\section{Reaction-limited A + B kinetics: from the voter model to weak desorption}

\paragraph{Conventions.} A periodic hypercubic lattice has $N=L^d$ sites with $L\ge 3$, and each site has $z=2d$ nearest neighbours. Every site $i$ holds either A ($s_i=+1$) or B ($s_i=-1$). With $n$ the number of A particles, $\theta_A=n/N$, $M=\sum_i s_i=2n-N$ and $m=M/N$. Each nearest-neighbour AB pair reacts at rate $k$, and the product leaves. Adsorption is taken as instantaneous and the feed as equal, so each of the two vacated sites is refilled at once, independently, by A or B with probability $1/2$. Angular brackets denote averages over histories and initial states, $b$ is the mean fraction of bonds that join an A to a B, and $f\sim g$ means $f/g\to1$.

\subsection*{Problem 1: the reaction event and the mean coverage}
Write the reaction event in terms of voter moves. Show that $\langle\theta_A\rangle$ is conserved, and find the probability that a finite lattice ends covered with A.

\paragraph{Solution.} A reacting pair AB is replaced by AA, BB, BA or AB, each with probability $1/4$. The changes therefore occur at the rates
\begin{equation}
AB\to AA:\ \tfrac{k}{4},\qquad AB\to BB:\ \tfrac{k}{4},\qquad AB\to BA:\ \tfrac{k}{4}.
\label{eq:moves}
\end{equation}
The first two are voter moves: each site of the bond copies the other at rate $k/4$. The third is an exchange of the two particles. On AA and BB pairs copying and exchange change nothing, so the model is a voter model with exchange.

The factor $(1-s_is_j)/2$ equals 1 on an AB bond and 0 otherwise, and a refilled site has mean spin zero. With $s_i^2=1$,
\begin{equation}
\frac{d\langle s_i\rangle}{dt}=k\sum_{j\sim i}\Big\langle\frac{1-s_is_j}{2}\,(0-s_i)\Big\rangle
=\frac{k}{2}\sum_{j\sim i}\langle s_j-s_i\rangle .
\label{eq:mean}
\end{equation}
Summed over $i$, the right-hand side cancels bond by bond. Hence $\langle M\rangle$ and $\langle\theta_A\rangle$ are constant.

Every mixed configuration contains an AB bond, and repeated moves $AB\to AA$ lead from it to the all-A state with positive probability. The finite chain is therefore absorbed with probability one, in all-A or all-B. The final $\theta_A$ is 1 or 0, and its mean equals the initial one:
\begin{equation}
\mathrm{Prob}(\text{A poisoning})=\langle\theta_A(0)\rangle .
\end{equation}

\subsection*{Problem 2: closed equation for pairs}
Let $C(r,t)$ be $\langle s_is_{i+r}\rangle$ averaged over $i$ and over the rotations and reflections of the lattice. Find the equation for $G=1-C$. Find also the mean number of reactions before poisoning.

\paragraph{Solution.} A bond from $i$ to a site other than $j$ acts on $s_is_j$ through $s_i$ alone, as in \eqref{eq:mean}. The same holds for $j$. If $i$ and $j$ are neighbours, their common bond reacts when $s_is_j=-1$ and resets the product to mean zero, which contributes
\begin{equation}
k\Big\langle\frac{1-s_is_j}{2}(0-s_is_j)\Big\rangle=\frac{k}{2}\langle1-s_is_j\rangle .
\end{equation}
Let $g(t)$ be the value of $G$ at $|r|=1$. For $r\neq0$, with $e$ running over the $z$ unit steps,
\begin{equation}
\frac{dG(r)}{dt}=k\sum_{e:\,r+e\ne0}[G(r+e)-G(r)]-\frac{k}{2}\,g\,\delta_{|r|,1},\qquad b=\frac g2 .
\label{eq:pair}
\end{equation}
This describes a random walk in the separation $r$, with hopping rate $k$ to each neighbour and removal at rate $k/2$ from the sites next to the origin. In a voter model without exchange and with the same equation \eqref{eq:mean}, the removal rate would be $k$. The difference arises because an exchange on a bond leaves its own product $s_is_j$ unchanged.

A reaction changes $M$ by $+2$ or $-2$ with probability $1/4$ each, and otherwise by 0. If $B$ is the number of AB bonds, then
\begin{equation}
\frac{d\langle M^2\rangle}{dt}=2k\langle B\rangle .
\label{eq:msq}
\end{equation}
Since $M^2=N^2$ at the end, integration gives the mean number of reactions for a fixed initial coverage $\theta_0$:
\begin{equation}
k\int_0^\infty\langle B\rangle\,dt=\frac{N^2-M(0)^2}{2}=2N^2\theta_0(1-\theta_0).
\end{equation}

\subsection*{Problem 3: the reactive bond density}
The lattice is infinite and starts with independent sites, A or B with probability $1/2$. Find the Laplace transform $\hat b(s)=\int_0^\infty e^{-st}b(t)\,dt$.

\paragraph{Solution.} Initially $G=1$ for $r\ne0$. Extend $G$ to the origin by the auxiliary value $G(0)=g/2$. The missing hop term at $|r|=1$ then becomes $k(g/2-g)=-kg/2$, which is the removal term in \eqref{eq:pair}. The extended function obeys, for all $r$,
\begin{equation}
\frac{dG(r)}{dt}=k\sum_e[G(r+e)-G(r)]-J\delta_{r,0},\qquad J=\frac{kz\,g}{2}-\frac12\frac{dg}{dt},
\label{eq:source}
\end{equation}
where $J$ follows from the equation at $r=0$. Its initial value is $1-\frac12\delta_{r,0}$.

Let $p(t)$ be the probability that a walker with hopping rate $k$ to each neighbour is at its starting site at time $t$, and let $P(s)$ be its Laplace transform. Because $g(0)=1$, $\hat J=(kz-s)\hat g/2+1/2$. Evaluating the solution of \eqref{eq:source} at the origin gives
\begin{equation}
\frac{\hat g}{2}=\frac1s-\frac P2-\hat JP=\frac1s-P-(kz-s)\frac{\hat g}{2}P ,
\end{equation}
and since $\hat b=\hat g/2$,
\begin{equation}
\hat b(s)=\frac{1-sP(s)}{s\,[1+(kz-s)P(s)]} .
\label{eq:bhat}
\end{equation}

\subsection*{Problem 4: long times in one, two and three dimensions}
Find the behaviour of $b(t)$ as $t\to\infty$.

\paragraph{Solution.} The $d$ coordinates of the walker move independently, so
\begin{equation}
p(t)=\left[e^{-2kt}I_0(2kt)\right]^d\sim(4\pi kt)^{-d/2},
\end{equation}
with $I_0$ the modified Bessel function. For $s\to0$ this gives
\begin{equation}
P\sim\frac{1}{2\sqrt{ks}}\ (d=1),\qquad P\sim\frac{\ln(k/s)}{4\pi k}\ (d=2),\qquad P\to\frac{w}{k}\ (d=3),
\end{equation}
where $w=\int_0^\infty[e^{-2x}I_0(2x)]^3dx=$ 0.2527. In all three cases $sP\to0$, so \eqref{eq:bhat} reduces to $\hat b\sim1/\{s[1+kzP]\}$:
\begin{equation}
\hat b\sim\frac{1}{\sqrt{ks}},\qquad \hat b\sim\frac{\pi}{s\ln(k/s)},\qquad \hat b\sim\frac{1}{s(1+6w)} .
\end{equation}

To return to time, note that $b$ is monotone. At $t=0$, \eqref{eq:pair} gives $dG/dt=-k/2$ at $|r|=1$ and 0 at larger $|r|$. The derivative $dG/dt$ obeys the same linear equation, whose hopping terms have positive coefficients, so it stays non-positive. Karamata's Tauberian theorem with a monotone density then applies:
\begin{equation}
b\sim\frac{1}{\sqrt{\pi kt}}\ (d=1),\qquad b\sim\frac{\pi}{\ln(kt)}\ (d=2),\qquad b\to b_\infty=\frac{1}{1+6w}\ (d=3).
\label{eq:decay}
\end{equation}
The three-dimensional limit is $b_\infty=$ 0.397. The infinite lattice thus keeps reacting at a finite rate per site in $d=3$, while in $d=1$ and $d=2$ the rate per site decays to zero.

\subsection*{Problem 5: the poisoning time}
Let $Q(t)$ be the probability that a finite lattice, initially mixed, is still mixed at time $t$. Define the poisoning time $\tau$ by $\tau^{-1}=-\lim_{t\to\infty}t^{-1}\ln Q(t)$. Find how $\tau$ grows with $N$.

\paragraph{Solution.} In a mixed state $|M|\le N-2$, and in a poisoned state $1-m^2=0$. Therefore
\begin{equation}
\frac{4(N-1)}{N^2}\,Q(t)\le1-\langle m^2\rangle\le Q(t).
\label{eq:sandwich}
\end{equation}
At fixed $N$, $Q$ and $1-\langle m^2\rangle=N^{-1}\sum_{r\neq0}G(r)$ have the same exponential decay rate. This rate is the lowest decay rate $\lambda$ of \eqref{eq:pair}, because its eigenvector is positive (Perron--Frobenius theorem) and overlaps with the non-negative initial $G$. Hence $\tau=1/\lambda$.

\emph{One dimension.} The ansatz $G(r)=\cos[\kappa(r-N/2)]$ gives $\lambda=2k(1-\cos\kappa)$, and the auxiliary condition $G(0)=G(1)/2$ becomes
\begin{equation}
\cos\frac{\kappa N}{2}=\frac12\cos\Big[\kappa\Big(\frac N2-1\Big)\Big].
\label{eq:ring}
\end{equation}
The positive eigenvector has $0<\kappa<\pi/N$. For $N\to\infty$ the two cosines have the same argument, so both vanish and $\kappa N\to\pi$. This yields $\lambda\sim\pi^2k/N^2$.

\emph{Two and three dimensions.} For decay as $e^{-\lambda t}$ the source in \eqref{eq:source} is $J=(kz+\lambda)g/2$. Let $\epsilon_q=2k\sum_{a=1}^d(1-\cos q_a)$ for the wave vectors $q$ of the lattice. Solving \eqref{eq:source} by Fourier series and setting $G(0)=g/2$ gives
\begin{equation}
\frac{1}{N\lambda}=\frac{1}{kz+\lambda}+\frac1N\sum_{q\ne0}\frac{1}{\epsilon_q-\lambda}.
\label{eq:root}
\end{equation}
The difference of the two sides changes sign between $\lambda=0$ and the smallest non-zero $\epsilon_q$, so the lowest root lies there. Each term of the sum then exceeds $1/\epsilon_q$, and $\lambda<1/\sum_{q\neq0}\epsilon_q^{-1}$.

For small $q$, $\epsilon_q\approx kq^2$. In $d=2$ the sum over $q$ becomes a logarithmic integral from $q$ of order $1/L$ to $q$ of order 1:
\begin{equation}
\frac1N\sum_{q\neq0}\frac1{\epsilon_q}\sim\frac{\ln L}{2\pi k}=\frac{\ln N}{4\pi k}.
\end{equation}
In $d=3$ it converges to $\int_0^\infty p\,dt=w/k$. The smallest non-zero $\epsilon_q$ is of order $k/L^2$, so its ratio to the bound on $\lambda$ grows at least as $\ln N$ in $d=2$ and as $N^{1/3}$ in $d=3$. To leading order $\lambda$ can therefore be dropped on the right of \eqref{eq:root}, and
\begin{equation}
\tau\sim\frac{N^2}{\pi^2k}\ (d=1),\qquad
\tau\sim\frac{N\ln N}{4\pi k}\ (d=2),\qquad
\tau\sim\frac{N}{k}\Big(w+\frac16\Big)\ (d=3).
\end{equation}

\subsection*{Problem 6: weak desorption}
Let every particle also desorb at rate $\delta$, its site being refilled at once by A or B with probability $1/2$. Let neighbouring particles exchange places so fast that, at given $n$, all arrangements are equally likely. Find the stationary distribution of $n$ and the condition at which it changes from bimodal to unimodal.

\paragraph{Solution.} A bond joins A to B with probability $2n(N-n)/[N(N-1)]$. With $zN/2$ bonds, the mean number of AB bonds is $zn(N-n)/(N-1)$. By \eqref{eq:moves} one quarter of the reactions raise $n$ by one and one quarter lower it. A desorption event changes the species on its site with probability $1/2$. The rates for $n\to n\pm1$ are thus
\begin{equation}
W_+(n)=\frac{kz\,n(N-n)}{4(N-1)}+\frac{\delta(N-n)}{2},\qquad
W_-(n)=\frac{kz\,n(N-n)}{4(N-1)}+\frac{\delta n}{2}.
\end{equation}
These are the rates of a noisy voter model. Define
\begin{equation}
a=\frac{2\delta(N-1)}{zk}.
\label{eq:a}
\end{equation}
In the stationary state of a one-step process with reflecting ends the net flow between $n$ and $n+1$ vanishes, so
\begin{equation}
\frac{P(n+1)}{P(n)}=\frac{W_+(n)}{W_-(n+1)}=\frac{(N-n)(n+a)}{(n+1)(N-n-1+a)} .
\end{equation}
The normalised solution is the beta-binomial distribution
\begin{equation}
P(n)=\binom Nn\frac{\Gamma(n+a)\,\Gamma(N-n+a)\,\Gamma(2a)}{\Gamma(N+2a)\,\Gamma(a)^2}.
\label{eq:bb}
\end{equation}
Numerator minus denominator of the ratio is
\begin{equation}
(N-n)(n+a)-(n+1)(N-n-1+a)=(a-1)(N-2n-1).
\end{equation}
For $a<1$, $P(n)$ falls towards half coverage and has its maxima at $n=0$ and $n=N$: it is bimodal. For $a>1$ it rises towards half coverage and is unimodal. At $a=1$ it is flat, $P(n)=1/(N+1)$.

The condition has a direct meaning. Inserting the mean number of AB bonds into \eqref{eq:msq} at $\delta=0$ gives
\begin{equation}
\frac{d}{dt}\big(1-\langle m^2\rangle\big)=-\frac{1-\langle m^2\rangle}{\tau_s},\qquad \tau_s=\frac{2(N-1)}{zk}.
\end{equation}
By \eqref{eq:sandwich}, $\tau_s$ is the poisoning time of the stirred lattice, and $a=\delta\tau_s$. The change occurs when each site undergoes on average one desorption event per poisoning time $\tau_s$.

Desorption adds $-\delta\langle m\rangle$ to $d\langle m\rangle/dt$, so the initial coverage is forgotten. It also makes each product $s_is_j$ with $i\ne j$ decay at rate $2\delta$, which adds $-2\delta(\langle M^2\rangle-N)$ to $d\langle M^2\rangle/dt$. The stationary balance is
\begin{equation}
\langle m^2\rangle=\frac{1+2a/N}{1+2a}.
\label{eq:var}
\end{equation}
As $a\to0$, $\langle m^2\rangle\to1$. By the symmetry of A and B, the two poisoned states then carry probability $1/2$ each.

\subsection*{Problem 7: a model metal facet under two process gases}
A facet of a model wiring metal has 400 sites and $z=$ 4. Two process gases supply A and B in equal feed, and the premises of Problem 6 hold. The reaction and desorption rates are $k=\nu e^{-E_r/k_BT}$ and $\delta=\nu e^{-E_d/k_BT}$, with assumed values $\nu=$ 10¹³ s$^{-1}$, $E_r=$ 1.0 eV and $E_d=$ 1.2 eV. Find the temperature $T^*$ of the change, and compare the facet at 380 K and 500 K.

\paragraph{Solution.} Equation \eqref{eq:a} becomes
\begin{equation}
a(T)=\frac{2(N-1)}{z}\,e^{-(E_d-E_r)/k_BT},\qquad
T^*=\frac{E_d-E_r}{k_B\ln[2(N-1)/z]} ,
\end{equation}
where $T^*$ follows from $a=1$. For the model facet $T^*=$ 438 K. At this temperature $k=$ 31.6 s$^{-1}$, and the poisoning time without desorption is $\tau_s=$ 6.30 s, equal to the mean time $1/\delta$ between desorption events at a site.

Let $p_e$ be the probability that one species holds at most 20 of the sites. It is the sum of \eqref{eq:bb} over both ends, and the root mean square of $m$ follows from \eqref{eq:var}:

\begin{center}
\begin{tabular}{lccc}
\hline
$T$ (K) & $a$ & $p_e$ & $\langle m^2\rangle^{1/2}$\\
\hline
380 & 0.444 & 0.331 & 0.729\\
438 & 1 & 0.105 & 0.579\\
500 & 1.92 & 0.0189 & 0.456\\
\hline
\end{tabular}
\end{center}

At 380 K the distribution is bimodal, and the two nearly poisoned ranges are more probable than under the flat law at $T^*$. At 500 K it is unimodal around half coverage, and they are less probable.

The change can also be reached through the facet size. At fixed temperature $a=1$ gives
\begin{equation}
N^*=1+\frac{z}{2}\,e^{(E_d-E_r)/k_BT},
\end{equation}
which is 900 sites at 380 K. Smaller facets are bimodal and larger ones unimodal, because the poisoning time $\tau_s$ grows with $N$ while the desorption time $1/\delta$ does not.

The temperature $T$ is varied in the plot of $P(0)/P(N/2)$, the probability of a poisoned state relative to that of half coverage, for three facet sizes at fixed $z=$ 4, $E_r=$ 1.0 eV and $E_d=$ 1.2 eV. Each curve falls through 1 at its own $T^*$, with the bimodal regime above the line and the unimodal regime below it. The crossing moves from 481 K for the smallest facet to 407 K for the largest.

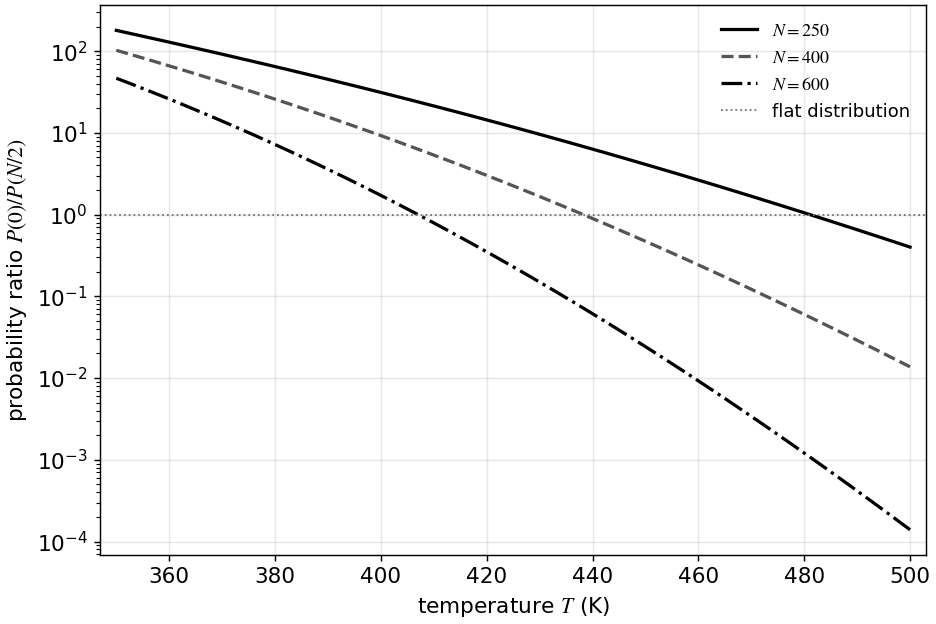

